# Resonant power limit of a velocity-damped harvester: an electrostatic comb at 1 kHz

## Result

A mass $m$ is held by a linear spring in a frame that moves with acceleration $A\cos\omega t$, where $A$ is the peak amplitude. Its velocity relative to the frame is opposed by a mechanical damper with coefficient $c_m>0$ and by an electrical damper with coefficient $c_e$, which represents the transducer. The damping ratios are $\zeta_m=c_m/(2m\omega)$ and $\zeta_e=c_e/(2m\omega)$.

In the steady state at resonance, the mean power $P$ extracted by the electrical damper and the amplitude $Z$ of the relative displacement are

$$P=\frac{m\,\zeta_e A^2}{4\omega(\zeta_e+\zeta_m)^2},\qquad Z=\frac{A}{2(\zeta_e+\zeta_m)\,\omega^2}. \tag{1}$$

For fixed $m$, $A$, $\omega$ and $\zeta_m$, the power is greatest at $\zeta_e=\zeta_m$, where

$$P_{\max}=\frac{mA^2}{16\,\zeta_m\omega},\qquad Z_{\mathrm{opt}}=\frac{A}{4\zeta_m\omega^2}. \tag{2}$$

## Problem

A comb harvester is driven at $f=\omega/2\pi$ = 1 kHz with $A$ = 5 m/s². The comb is connected in series with a load resistor $R$ and a constant bias source $V_b$ = 20 V. The device is a model system with the following assumed parameters.

| Parameter | Symbol | Assumed value |
|---|---|---|
| Proof mass | $m$ | 2 mg |
| Mechanical damping ratio | $\zeta_m$ | 0.005 |
| Number of moving fingers | $N$ | 500 |
| Finger height | $h$ | 100 µm |
| Gap on each side of a finger | $g$ | 2 µm |
| Overlap at the biased equilibrium | $L_0$ | 30 µm |
| Stray capacitance parallel to the comb | $C_p$ | 5 pF |
| Largest allowed displacement amplitude | $Z_{\lim}$ | 10 µm |

The mass is constrained to move along the fingers. Each moving finger forms two parallel-plate capacitors of permittivity $\varepsilon_0$ with its fixed neighbours. The equations are to be linearised in the displacement and the load voltage. The load $R$ and the spring constant $k$ are free design variables.

**(a)** Derive (1) and (2), and evaluate the power limit and the displacement amplitude at which it is reached.

**(b)** Show that the comb acts as a velocity damper with an added stiffness. Find $R$ and $k$ that reach the limit.

**(c)** The acceleration amplitude rises to $A_2$ = 10 m/s². Find the greatest power compatible with $Z\le Z_{\lim}$, and the values of $R$ and $k$ that deliver it.

## Solution

### (a) The power limit

**The limit is 99.5 nW, reached at an amplitude of 6.33 µm.**

Let $z$ be the displacement relative to the frame, measured from the biased equilibrium. Both $z$ and the frame acceleration are counted positive in the direction of increasing overlap. The transducer exerts a force $-F_e$ on the mass in addition to its static pull, so that

$$m\ddot z+c_m\dot z+kz+F_e=-mA\cos\omega t. \tag{3}$$

For motion at the frequency $\omega$ write $F_e=c_e\dot z+k_ez$. Part (b) proves this form for the comb and gives $c_e$ and the electrical stiffness $k_e$.

Use complex amplitudes, $z=\mathrm{Re}(\hat z e^{i\omega t})$, with $Z=|\hat z|$ and velocity amplitude $\hat v=i\omega\hat z$. Equation (3) becomes

$$(c_m+c_e+iX)\,\hat v=-mA,\qquad X=m\omega-\frac{k+k_e}{\omega}. \tag{4}$$

The force $k_ez$ does no net work over a period, and the mean of $\dot z^2$ is $|\hat v|^2/2$. The mean power taken by the transducer is therefore

$$P=\tfrac12c_e|\hat v|^2=\frac{c_e\,m^2A^2}{2\left[(c_m+c_e)^2+X^2\right]}. \tag{5}$$

For any $c_e>0$ this is greatest at $X=0$. This condition defines resonance and includes the electrical stiffness:

$$k+k_e=m\omega^2. \tag{6}$$

Setting $X=0$, $c_e=2m\omega\zeta_e$ and $c_m=2m\omega\zeta_m$ in (4) and (5) gives (1). With the ratio $r=\zeta_e/\zeta_m=c_e/c_m$, the power in (1) can be written

$$P=\frac{mA^2}{16\zeta_m\omega}\,\frac{4r}{(1+r)^2}=\frac{mA^2}{16\zeta_m\omega}\left[1-\left(\frac{1-r}{1+r}\right)^2\right].$$

The bracket is at most 1 and equals 1 at $r=1$, which proves (2). At this point the two dampers absorb equal powers.

With $\omega$ = 6283 s⁻¹,

$$P_{\max}=\frac{(2\ \mathrm{mg})\,(5\ \mathrm{m\,s^{-2}})^2}{16\,(0.005)\,(6283\ \mathrm{s^{-1}})}=99.5\ \mathrm{nW},$$

$$Z_{\mathrm{opt}}=\frac{5\ \mathrm{m\,s^{-2}}}{4\,(0.005)\,(6283\ \mathrm{s^{-1}})^2}=6.33\ \mu\mathrm{m}.$$

The amplitude is below $Z_{\lim}$. The transducer has to supply $c_e=c_m=2m\omega\zeta_m$ = 126 µN s/m.

### (b) The comb as a damper

**The limit is reached with $R$ = 1.66 MΩ and $k$ = 78.81 N/m, and also with $R$ = 45.6 MΩ and $k$ = 74.82 N/m.**

While the fingers overlap, the capacitance is $C(z)=C_0+C'z$, with

$$C'=\frac{2N\varepsilon_0h}{g}=0.443\ \mathrm{pF}/\mu\mathrm{m},\qquad C_0=C'L_0+C_p=18.3\ \mathrm{pF}.$$

Since $Z_{\lim}<L_0$, the overlap persists throughout the allowed motion. Define the coupling coefficient $\theta=C'V_b$ = 8.85 µN/V.

Let $q$ be the charge on $C$ and $u=R\dot q$ the voltage across the load. The comb voltage is $V_b-u$, so

$$q=(C_0+C'z)(V_b-u)=C_0V_b+\theta z-C_0u-C'zu.$$

The electrostatic force is the negative derivative of the stored energy $q^2/2C$ with respect to $z$ at fixed charge:

$$\tfrac12C'(V_b-u)^2=\tfrac12C'V_b^2-\theta u+\tfrac12C'u^2.$$

The constant term is balanced by the static deflection of the spring. Linearisation drops the last term of each expansion. In magnitude these terms are the fraction $|u|/V_b$ of $\theta z$ and the fraction $|u|/(2V_b)$ of $\theta u$, so the premise of the linear model is $|u|\ll V_b$. What remains is

$$F_e=\theta u,\qquad C_0\dot u+\frac{u}{R}=\theta\dot z.$$

With $x=\omega RC_0$, the second equation gives $\hat u=\theta R\hat v/(1+ix)$. Hence

$$\hat F_e=\frac{\theta^2R\,(1-ix)}{1+x^2}\,\hat v=c_e\hat v+k_e\hat z,$$

where $-i\hat v=\omega\hat z$ has been used and

$$c_e=\frac{\theta^2R}{1+x^2},\qquad k_e=\omega c_ex. \tag{7}$$

The mean power in the load is $|\hat u|^2/(2R)=\tfrac12c_e|\hat v|^2$, which is the power $P$ of (5). The bias source supplies no net energy over a period, because $q$ is periodic. The load power thus comes from the vibration.

Dividing $c_e$ by $c_m$ gives

$$r=\frac{Kx}{1+x^2},\qquad K=\frac{\theta^2}{\omega C_0c_m}.$$

This is a quadratic equation for $x$, with roots

$$x_\pm=\frac{K\pm\sqrt{K^2-4r^2}}{2r}. \tag{8}$$

A prescribed ratio $r$ is attainable when the roots are real, that is, for $K\ge2r$. The optimum $r=1$ therefore requires $K\ge2$. Here

$$K=\frac{(8.85\ \mu\mathrm{N/V})^2}{(6283\ \mathrm{s^{-1}})\,(18.3\ \mathrm{pF})\,(126\ \mu\mathrm{N\,s/m})}=5.43,$$

so two loads reach the limit. For each, $R=x/(\omega C_0)$, the stiffness $k_e$ follows from (7), and $k$ follows from (6) with $m\omega^2$ = 78.96 N/m. The load voltage amplitude is $U=|\hat u|=\sqrt{2RP}$.

| Quantity | Root $x_-$ | Root $x_+$ |
|---|---|---|
| $x$ | 0.191 | 5.24 |
| $R$ (MΩ) | 1.66 | 45.6 |
| $k_e$ (N/m) | 0.15 | 4.14 |
| $k$ (N/m) | 78.81 | 74.82 |
| $U$ (V) | 0.575 | 3.01 |
| $U/V_b$ | 0.0287 | 0.151 |

Both designs give the same power in the linear model. We choose $x_-$, which has the smaller ratio $U/V_b$ and so meets the premise of the linearisation better.

The two roots of (8) appear as two peaks of height $P_{\max}$ when the power from (1) and (7) is plotted against $R$, at $A$ = 5 m/s² and with $k$ retuned to resonance for each load. Between them the comb damps too strongly, and the power dips to 78.3 nW at $x=1$, where $R$ = 8.71 MΩ and $r=K/2$. The other curves show the same comb, with $C_0$ unchanged, at lower bias: the peaks merge at $K=2$ ($V_b$ = 12.1 V), and at $K=1$ ($V_b$ = 8.58 V) no load reaches the limit.

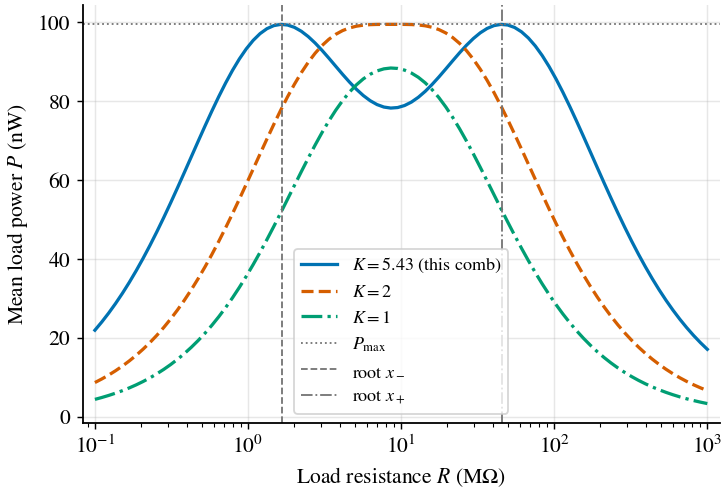

### (c) Limited displacement

**The greatest power is 380 nW, obtained with $R$ = 2.69 MΩ and $k$ = 78.58 N/m.**

At $A_2$, equation (2) would give 398 nW at an amplitude of 12.7 µm, which exceeds $Z_{\lim}$. To find the constrained optimum, multiply (4) by the complex conjugate $\hat v^*$ and take the real part:

$$(c_m+c_e)|\hat v|^2=-mA_2\,\mathrm{Re}\,\hat v\le mA_2|\hat v|.$$

Equality holds at resonance, where $\hat v$ is real and negative. With $|\hat v|=\omega Z$ and $P=\tfrac12c_e|\hat v|^2$ it follows that

$$P\le\tfrac12mA_2\omega Z-\tfrac12c_m\omega^2Z^2. \tag{9}$$

The right side increases with $Z$ up to $mA_2/(2c_m\omega)$, which is $Z_{\mathrm{opt}}$ at this acceleration. The best allowed operating point is therefore resonance with $Z=Z_{\lim}$, where

$$P=628.3\ \mathrm{nW}-248.1\ \mathrm{nW}=380.3\ \mathrm{nW}.$$

By (1), this amplitude requires

$$r=\frac{A_2}{2\zeta_m\omega^2Z_{\lim}}-1=1.53.$$

This is less than $K/2$ = 2.72, so the comb can supply the damping. The smaller root of (8) is $x_-$ = 0.309, which gives $R$ = 2.69 MΩ, $k_e$ = 0.37 N/m and $k$ = 78.58 N/m. The load voltage amplitude is 1.43 V, or $U/V_b$ = 0.0715. The model harvester then delivers the fraction $4r/(1+r)^2$ = 0.956 of the unconstrained limit at $A_2$.